# Galvanic throw in a thin moisture film: notes on a wrong turn

In the model below, the moisture film is thin compared with its throw lengths and the metals are long compared with them. Treating this film as a deep bath gives a wrong throw length and a wrong galvanic current. The attempt below makes this slip and is wrong from its first line.

## Premises

**Geometry.** An Al pad, $-W<x<0$, and an Au strip, $0<x<W$, lie in the plane $y=0$. They touch along the seam $x=0$ and form one equipotential conductor. A chloride-contaminated film of uniform conductivity $K$ fills $0<y<h$. No current crosses its free surface or its ends $x=\pm W$. The state is steady and uniform along the seam, so the film potential $\phi$ obeys Laplace's equation in $x$ and $y$. Total currents and powers are counted per unit length of seam.

**Signs.** The model takes Al as the anode, with an open-circuit potential lower than that of Au by $U$. The zero of $\phi$ is the value at which Au passes no net current. Let $j$ be the net current density from metal into film. Linear polarisation, with area-specific resistances $R_a$ and $R_c$, means that at $y=0$

$$j=\frac{U-\phi}{R_a}\quad\text{on Al},\qquad j=-\frac{\phi}{R_c}\quad\text{on Au}.\tag{1}$$

**Values.** All parameters are assumed, and the numerical results belong to this model: $K$ = 1 S/m, $h$ = 10 nm, $W$ = 200 µm, $U$ = 0.5 V, $R_a$ = 0.01 Ω m² and $R_c$ = 0.1 Ω m².

**What the film contributes.** The insulating ends allow the patterns $\cos[k_n(x+W)]$ with $k_n=n\pi/(2W)$. A potential of amplitude $\phi_n$ at $y=0$ drives a current density of amplitude $j_n=Y(k_n)\phi_n$ into the film, which defines the admittance $Y$. Charge conservation excludes $n=0$ from $j$. If $I$ is the total current leaving the Al, multiplying (1) by $Rj$ and integrating gives the power balance

$$UI=\int_{-W}^{W}Rj^2\,dx+W\sum_{n\ge1}\frac{j_n^2}{Y(k_n)},\tag{2}$$

where $R$ is $R_a$ or $R_c$ according to position.

**What throw length means.** Over a surface of uniform $R$, a pattern in the open-circuit potential appears in the film reduced by the factor $1/(1+RY)$. Patterns with $RY\gg1$ are levelled. The throw length is the value of $1/k$ at which $RY=1$.

## The attempt (wrong)

**Line 1.** "A pattern of wavenumber $k$ dies away into the electrolyte as $e^{-ky}$. From $j=-K\,\partial_y\phi$ follows $Y=Kk$."

**Line 2.** "The throw length is therefore $\ell=KR$, which is 10 mm on Al and 100 mm on Au. Both far exceed $W$, so the film potential is level and $j=\pm I/W$ is uniform on each metal."

**Line 3.** "This square wave has $|j_n|=4I/(\pi nW)$ for odd $n$ and no even terms. Equation (2) becomes

$$\frac UI=\frac{R_a+R_c}{W}+\frac{32}{K\pi^3}\sum_{n\ \mathrm{odd}}\frac1{n^3}=\frac{R_a+R_c}{W}+\frac{28\,\zeta(3)}{K\pi^3},$$

with $\zeta$ the Riemann zeta function. The last term, the spreading resistance, is 0.20 % of the first and is dropped."

**Line 4.** "The galvanic current is

$$I_{\rm w}=\frac{UW}{R_a+R_c}\qquad\text{(wrong for this film)},\tag{3}$$

or 0.909 mA/m, spread evenly over the pad."

## The symptom

**The thickness is missing.** Equation (3) keeps its value as $h\to0$, when no electrolyte is left to carry the current.

**Ohm's law shows the contradiction.** Let $J(x)$ be the current through the film's cross-section in the $+x$ direction, and $\bar\phi$ the potential averaged over the thickness. Charge conservation and Ohm's law give, for any $h$,

$$\frac{dJ}{dx}=j,\qquad J=-Kh\,\frac{d\bar\phi}{dx}.\tag{4}$$

The uniform $j$ of line 2 implies $J=I_{\rm w}(1-|x|/W)$. Driving this current requires an end-to-end drop

$$\bar\phi(-W)-\bar\phi(W)=\frac{I_{\rm w}W}{Kh}=\frac{UW^2}{Kh\,(R_a+R_c)}.$$

This is 18.2 V, or 36.4 times the whole driving voltage, across a film that the attempt took to be level. The small spreading resistance of line 3 gave no warning because it was computed from line 1.

## The faulty line

**Line 1 ignores the free surface.** The profile $e^{-ky}$ carries current across $y=h$. The solution of Laplace's equation with $\partial_y\phi=0$ there varies as $\cosh[k(h-y)]$, which gives

$$Y(k)=Kk\tanh kh.\tag{5}$$

The bath form $Kk$ is the limit $kh\gg1$. For the longest pattern on the pad $k_1h$ = 7.85 × 10⁻⁵, so line 1 overstates its admittance by the factor $\coth k_1h$ = 1.27 × 10⁴.

**The other limit applies.** For $kh\ll1$, (5) becomes $Y=Khk^2$: the conducting depth is $h$ instead of $1/k$. The condition $RY=1$ now gives

$$L=\sqrt{KhR}=\sqrt{h\ell}.\tag{6}$$

The throw length is the geometric mean of the thickness and the bath length. Since $h/L=\sqrt{h/\ell}$, a film much thinner than $KR$ is also thin compared with $L$.

## The mended derivation

**One equation along the film.** For $h\ll L$, replace $\phi$ at the metal by $\bar\phi$ and drop the bar; the error is bounded below. Equations (4) give $j=-Kh\,\phi''$, which is $Y=Khk^2$ written in real space. With (1),

$$\phi''=\frac{\phi-U}{L_a^2}\quad\text{on Al},\qquad \phi''=\frac{\phi}{L_c^2}\quad\text{on Au},$$

where $L_a=\sqrt{KhR_a}$ and $L_c=\sqrt{KhR_c}$.

**Conditions on the current.** The solutions with $J(\pm W)=0$ and $J(0)=I$ are

$$\phi=U-\frac{IL_a}{Kh}\,\frac{\cosh[(W+x)/L_a]}{\sinh(W/L_a)}\quad(x<0),$$

$$\phi=\frac{IL_c}{Kh}\,\frac{\cosh[(W-x)/L_c]}{\sinh(W/L_c)}\quad(x>0).$$

**Condition on the potential.** Continuity of $\phi$ at the seam fixes the current:

$$I=\frac{KhU}{L_a\coth(W/L_a)+L_c\coth(W/L_c)}.\tag{7}$$

**Long metals.** For $W\gg L_a,L_c$ both hyperbolic cotangents tend to one, and

$$\boxed{I=\frac{KhU}{L_a+L_c}}\tag{8}$$

This is the current that $U$ would drive through a plain strip of film of length $L_a+L_c$. The current density is $j=(I/L_a)e^{x/L_a}$ on Al and $j=-(I/L_c)e^{-x/L_c}$ on Au, so each throw length is an exponential decay length. With the assumed values, (7) and (8) differ by the fraction 4.9 × 10⁻⁶.

**Short metals.** For $W\ll L_a,L_c$, putting $\coth(W/L)\to L/W$ in (7) returns (3). For any $W$, the solutions above make $|j|$ at the seam larger than at the far end by the factor $\cosh(W/L_a)$ on Al and $\cosh(W/L_c)$ on Au. The attempt's uniform $j$ on each metal thus requires $W\ll\sqrt{KhR}$ for that metal, whereas line 2 checked the weaker condition $W\ll KR$.

**The cost of averaging over the thickness.** The expansion $z\coth z=1+2\sum_{m\ge1}z^2/(z^2+m^2\pi^2)$ shows that $1\le z\coth z\le1+z^2/3$. Hence (5) obeys

$$\frac1{Khk^2}\le\frac1{Y}\le\frac1{Khk^2}+\frac13\,\frac{h}{K}.$$

By Parseval's theorem, the full film adds to the thin-film dissipation in (2) between zero and $\frac13(h/K)\int j^2dx$. For $R_a\le R_c$ this is at most the fraction $\frac13h/(KR_a)=h^2/(3L_a^2)$ of the interface term. By Thomson's principle, the actual $j$ minimises the dissipation at fixed total current. The current $I_{\rm 2D}$ of the two-dimensional problem is therefore bounded in terms of (7):

$$\frac{I}{1+h^2/(3L_a^2)}\le I_{\rm 2D}\le I.$$

Here $h^2/(3L_a^2)$ = 3.3 × 10⁻⁷.

## The size of the error

The mended column uses (6), (8) and the exponential profile.

| Quantity | Wrong attempt | Mended | Wrong ÷ mended |
|---|---|---|---|
| Throw length on Al | 10 mm | 10 µm | 1000 |
| Throw length on Au | 100 mm | 31.6 µm | 3160 |
| Current per length of seam | 0.909 mA/m | 0.120 mA/m | 7.57 |
| Current density on Al at the seam | 4.55 A/m² | 12.0 A/m² | 0.378 |
| Share of the Al current within $L_a$ of the seam | 5 % | 63.2 % | 0.0791 |

**The total is too high.** Dividing (3) by (8) gives

$$\frac{I_{\rm w}}{I}=\frac{W(L_a+L_c)}{L_a^2+L_c^2}.$$

The error grows in proportion to $W$, because the attempt counts metal that lies beyond the throw length.

The thin-film current (7) levels off at the value (8), 0.120 mA/m, once $W$ is well beyond both throw lengths, while the attempt's current (3) keeps rising. Both are plotted against $W$ for a film with $h$ = 10 nm, with $K$, $U$, $R_a$ and $R_c$ at their assumed values. They merge for short metals, $W\ll L_a,L_c$, but the assumed $W$ = 200 µm lies far out on the plateau.

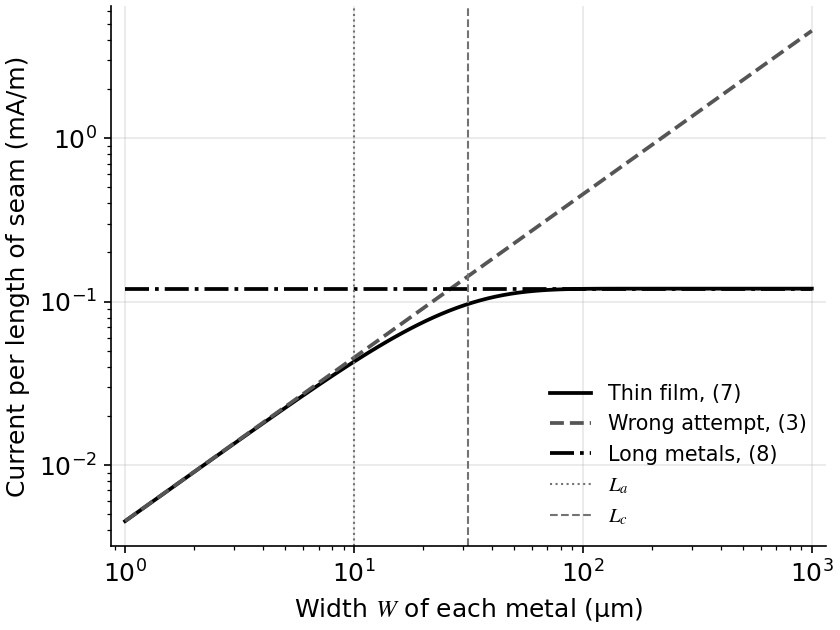

**The peak is too low.** For the current density on Al at the seam,

$$\frac{I_{\rm w}/W}{I/L_a}=\frac{L_a(L_a+L_c)}{L_a^2+L_c^2},$$

which is below one whenever $R_a<R_c$. In this model the attempt overstates the total galvanic current by a factor of 7.57 and understates the anodic current density at the pad's edge by a factor of 2.64.